### Small spheres in a narrow gap

**Student:** A Ru line 12 nm from its neighbour forces tiny first spheres. The weights contain $1/R$, so shrinking the layout must ruin the capacitance estimate.

**Lecturer:** Let's derive the weight first. Take perfect conductors in a uniform dielectric of permittivity $\varepsilon$. $C_{ij}$ is the charge on wire $i$ with wire $j$ at unit potential and all else, including infinity, at zero. For $j\ne i$ it is negative or zero.

Choose a start uniformly on a surface of area $A$ round wire $i$, with outward normal $n$. Centre there a sphere of radius $R$ containing no conductor. Since $\partial_n\phi$ is harmonic, its centre value is its ball average, and the divergence theorem gives

$$\partial_n\phi=\frac3R\langle\phi\cos\theta\rangle,$$

with $\theta$ measured from $n$. A walk continued from the sphere ends on $j$ with probability $\phi$. Gauss's law then gives

$$C_{ij}=\mathbb E[X],\qquad X=-\varepsilon A\,\frac3R\cos\theta\,\mathbf 1_j .$$

**Student:** And the error?

**Lecturer:** The variance is at most $\mathbb E[X^2]$. With $\mathbf 1_j\le1$ and $\langle\cos^2\theta\rangle=1/3$, $N$ independent walks have standard error

$$\sigma\le\varepsilon A\sqrt{3\langle1/R^2\rangle/N}.$$

Multiply every length by $\lambda$: $C_{ij}$ and $\sigma$ both scale as $\varepsilon\lambda$. The relative error depends on $N$ and length ratios, so uniform shrinking leaves it unchanged.

**Student:** A bound doesn't tell me which ratios matter.

**Lecturer:** Then model the facing sidewalls as infinite planes a distance $s$ apart, and count the charge on a patch of area $A$. Start at distance $d=us$ from wire $i$, with $R=rs$ and $r\le\min(u,1-u)$. The hitting probability on the sphere is $u+r\cos\theta$, so

$$C_{ij}=-\frac{\varepsilon A}{s},\qquad \frac{\sigma}{|C_{ij}|}=\sqrt{\frac vN},\qquad v=\frac{3u}{r^2}-1 .$$

The limits are:

- **Small sphere, fixed $u$:** $\sqrt v=\frac{\sqrt{3u}}{r}\left(1-\frac{r^2}{6u}+\dots\right)$.
- **Start near $i$, $r=u\to0$:** $\sqrt v=\sqrt{3/u}\,\left(1-\frac u6+\dots\right)$. Widening $s$ at fixed $d=R$ is this same limit.
- **Start near $j$, $r=y=1-u\to0$:** $\sqrt v=\frac{\sqrt3}{y}\left(1-\frac y2+\dots\right)$.

**Student:** Where do they cross over?

**Lecturer:** With the largest spheres, $v=3/u-1$ falls up to $u=1/2$; beyond it, $v=3u/(1-u)^2-1$ rises. The crossover is mid-gap, where $v=5$ is the minimum. Hence $3u/r^2\ge6$ for every allowed sphere, and the subtracted 1 never dominates.

In $N$, the relative error exceeds one for $N<v$ and is below one for $N>v$. The $N^{-1/2}$ law has no correction for independent walks.

**Student:** Numbers, please.

**Lecturer:** Assume relative permittivity 3, line height 24 nm and length 1000 nm. The planar model gives $C_{ij}=$ −5.31 × 10⁻¹⁷ F. For 10000 walks with the largest spheres:

| $d/s$ | $R$ (nm) | relative error (%) | relative bound (%) |
|---|---|---|---|
| 0.1 | 1.20 | 5.39 | 17.3 |
| 0.5 | 6 | 2.24 | 3.46 |
| 0.9 | 1.20 | 16.4 | 17.3 |

**Student:** The first and last rows have equal spheres but different errors!

**Lecturer:** Near $i$, few walks reach $j$, so most scores are zero. The bound replaces the hitting indicator by one and misses that factor $u$ in $\mathbb E[X^2]$. What costs walks is a small $R/s$, and at fixed $R/s$ a larger $u$; the 12 nm gap by itself costs none.

The plot below shows the relative error and its bound against $d/s$ for 10000 walks in the planar model, with the largest sphere at each start. Both are smallest at mid-gap, but only the bound is symmetric about it. The error lies well below the bound near $i$ and approaches it near $j$.

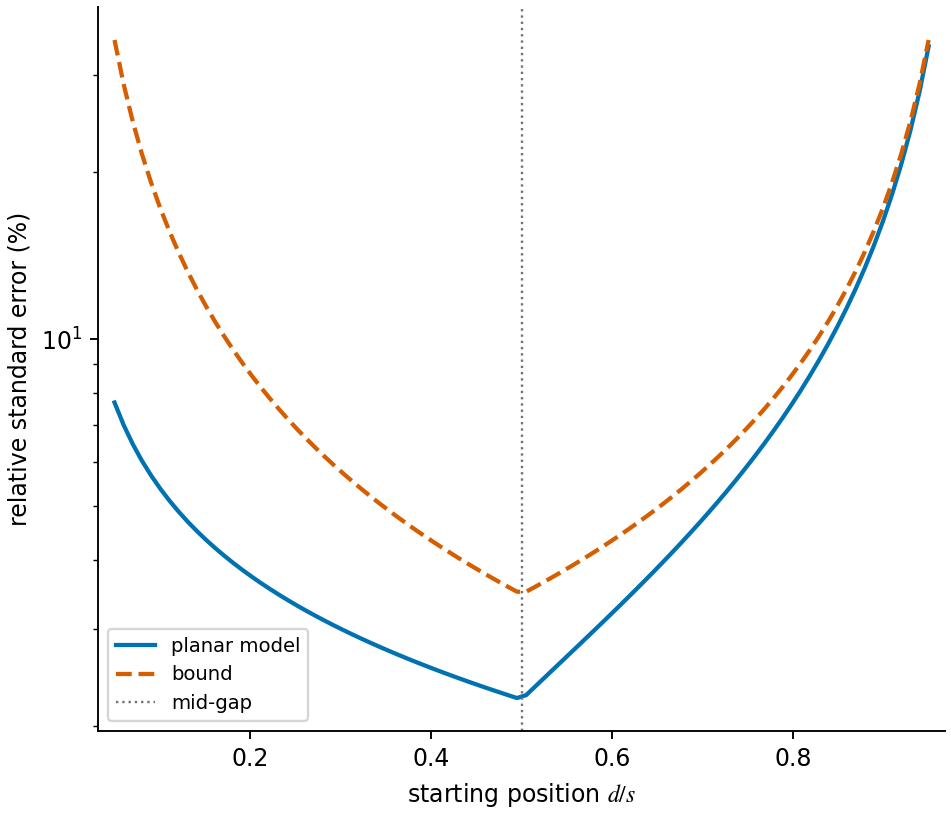

